The statement. A binary HfO₂ cell is programmed until its read current lies between two limits. Let x be the current measured from the midpoint of the limits, so that the window is −w ≤ x ≤ w. Relaxation then adds a Gaussian shift of zero mean and standard deviation s, independent of x. Readings are taken as noiseless. P is the probability that the current lies outside the window at one later reading; it counts escapes from the window, not crossings of the threshold between the two logic states. If verify leaves x uniformly distributed and s ≪ w, P is given by

P₀ = s/(w√(2π)).  (1)

The assumption examined here is the uniform distribution.

Where uniformity enters. Let p(x) be the normalised density after verify, φ(t) = exp(−t²/2)/√(2π), and Q(t) the integral of φ from t to ∞. A cell at x escapes upward with probability Q((w − x)/s) and downward with probability Q((w + x)/s). Average over p, replace x by −x in the second term, and substitute t = (w − x)/s:

P = s ∫₀ᵃ h(w − st) Q(t) dt,  (2)

where h(x) = p(x) + p(−x) and a = 2w/s.

Integration by parts with Q′ = −φ turns the moments Mₙ = ∫₀^∞ tⁿQ(t) dt into Gaussian integrals, Mₙ = ∫₀^∞ tⁿ⁺¹φ(t) dt/(n + 1), so that

M₀ = 1/√(2π),  M₁ = 1/4,  M₂ = 2/(3√(2π)).

Uniformity enters when h is replaced by the constant 1/w and taken out of (2). Extending the upper limit to infinity then gives sM₀/w, which is (1). Since Q(t) ≤ φ(t)/t ≤ tφ(t)/a² for t ≥ a, the extension adds at most a fraction exp(−a²/2)/a² of P₀.

Why the loss is algebraic. Let p be continuous on the closed window. Then h is bounded, Q is integrable, and dominated convergence in (2) gives, for s → 0,

P/s → [p(w) + p(−w)]/√(2π).  (3)

Proportionality to s thus follows from a nonzero density at either limit. Uniformity fixes the coefficient by setting both edge densities to 1/(2w).

What verify leaves instead. Assume that each attempt erases and reprograms the cell, drawing x independently from a smooth density g with g(0) > 0, and that the first draw inside the window is kept. Then p = g/Z inside the window, where Z is the integral of g from −w to w. Expand about the midpoint, with b = g′(0)/g(0) and c = g″(0)/g(0):

g(x) = g(0)[1 + bx + cx²/2 + …],

Z = 2w g(0)[1 + cw²/6 + …].

Through second order in x and w,

h(x) = (1/w)[1 + (c/2)(x² − w²/3)].  (4)

The slope b has cancelled, as does every odd power. A tilt adds as many escapes at one limit as it removes at the other, so the first correction comes from the curvature.

The first correction. With x = w − st,

x² − w²/3 = 2w²/3 − 2wst + s²t².

Insert (4) into (2) and extend the integral to infinity:

P ≈ (s/w)[(1 + cw²/3)M₀ − cwsM₁ + cs²M₂/2].

Dividing by P₀ and writing r = s/w gives

P/P₀ − 1 ≈ (cw²/3) B(r),  (5)

B(r) = 1 − (3√(2π)/4) r + r².

The terms dropped are of fourth and higher order in w at fixed r, or are tails beyond t = a that carry the factor exp(−a²/2). The premises are therefore s ≪ w and a window narrow on the scale over which g varies.

Its sign. The discriminant of B is 9π/8 − 4, which is negative, so B is positive and the correction has the sign of c. Moreover B → 1 as r → 0. The edge densities in (3) are set by verify and do not depend on s; by (4), their sum is (1 + cw²/3)/w to this order. Weaker relaxation therefore does not remove the relative correction.

Take g to be Gaussian, with standard deviation σ and with its mean offset by μ from the midpoint. Then c = (μ² − σ²)/σ⁴, and (5) becomes

P/P₀ − 1 ≈ (w²/(3σ²)) (μ²/σ² − 1) B(r).  (6)

To this order, (1) overestimates the loss when |μ| < σ and underestimates it when |μ| > σ.

Its size in the cell. Let the low-resistance state be verified between 19 and 21 µA, so that w = 1.0 µA. Assume a relaxation deviation s = 0.1 µA, a programming deviation σ = 3 µA, and offsets μ = 0, σ and 2σ. The results belong to this model cell, not to HfO₂ as a material.

Here r = 0.10, B = 0.822 and P₀ = 3.99 %. The relative correction P/P₀ − 1 follows from (6), and for comparison from numerical integration of (2) with the unexpanded truncated Gaussian:

μ = 0: -3.04 % from (6) and -3.01 % from (2), with P = 3.87 %.

μ = σ: 0 from (6) and -0.06 % from (2), with P = 3.99 %.

μ = 2σ: 9.13 % from (6) and 8.51 % from (2), with P = 4.33 %.

In all three cases (6) gives the relative correction to within one percentage point, and P differs from P₀ by less than a tenth of P₀.

The correction changes sign near μ = σ, where (1) passes from overestimating the loss to underestimating it. The figure shows P/P₀ − 1 against μ/σ, from (6) and from numerical integration of (2), with w = 1.0 µA, s = 0.1 µA and σ = 3 µA held fixed. The two curves nearly coincide at small offsets; at larger ones g varies more steeply across the window, and (6) increasingly overstates the correction.

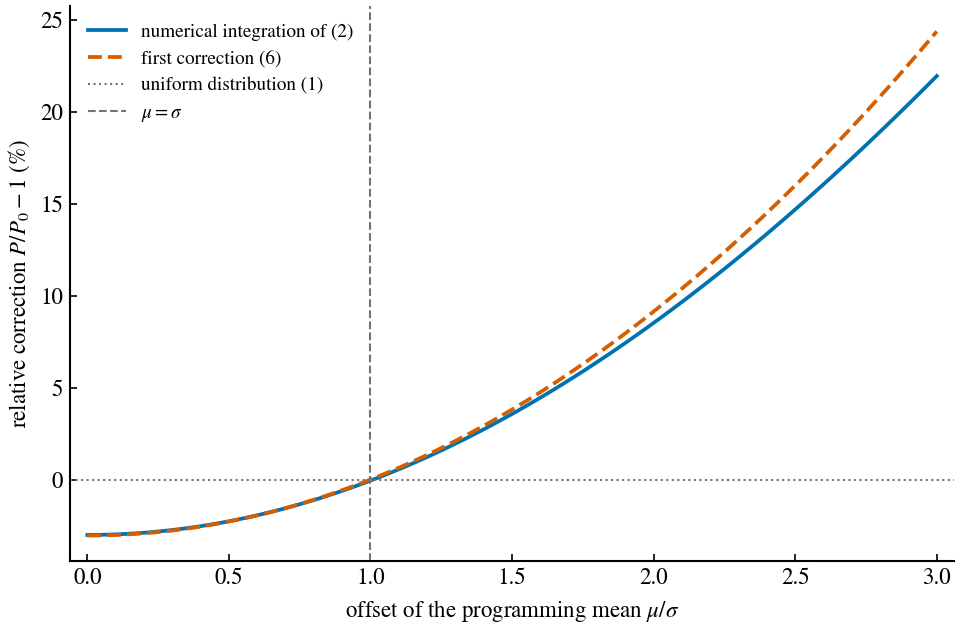

What survives. For μ = 0, halving s multiplies P by 0.498, so the loss remains nearly proportional to s. A cell starting at the midpoint would escape with the Gaussian-small probability 2Q(w/s) = 1.5 × 10⁻²³. The far larger P comes from the cells that verify accepts next to the limits: those starting within 3s of the limit they cross supply 99.9 % of it.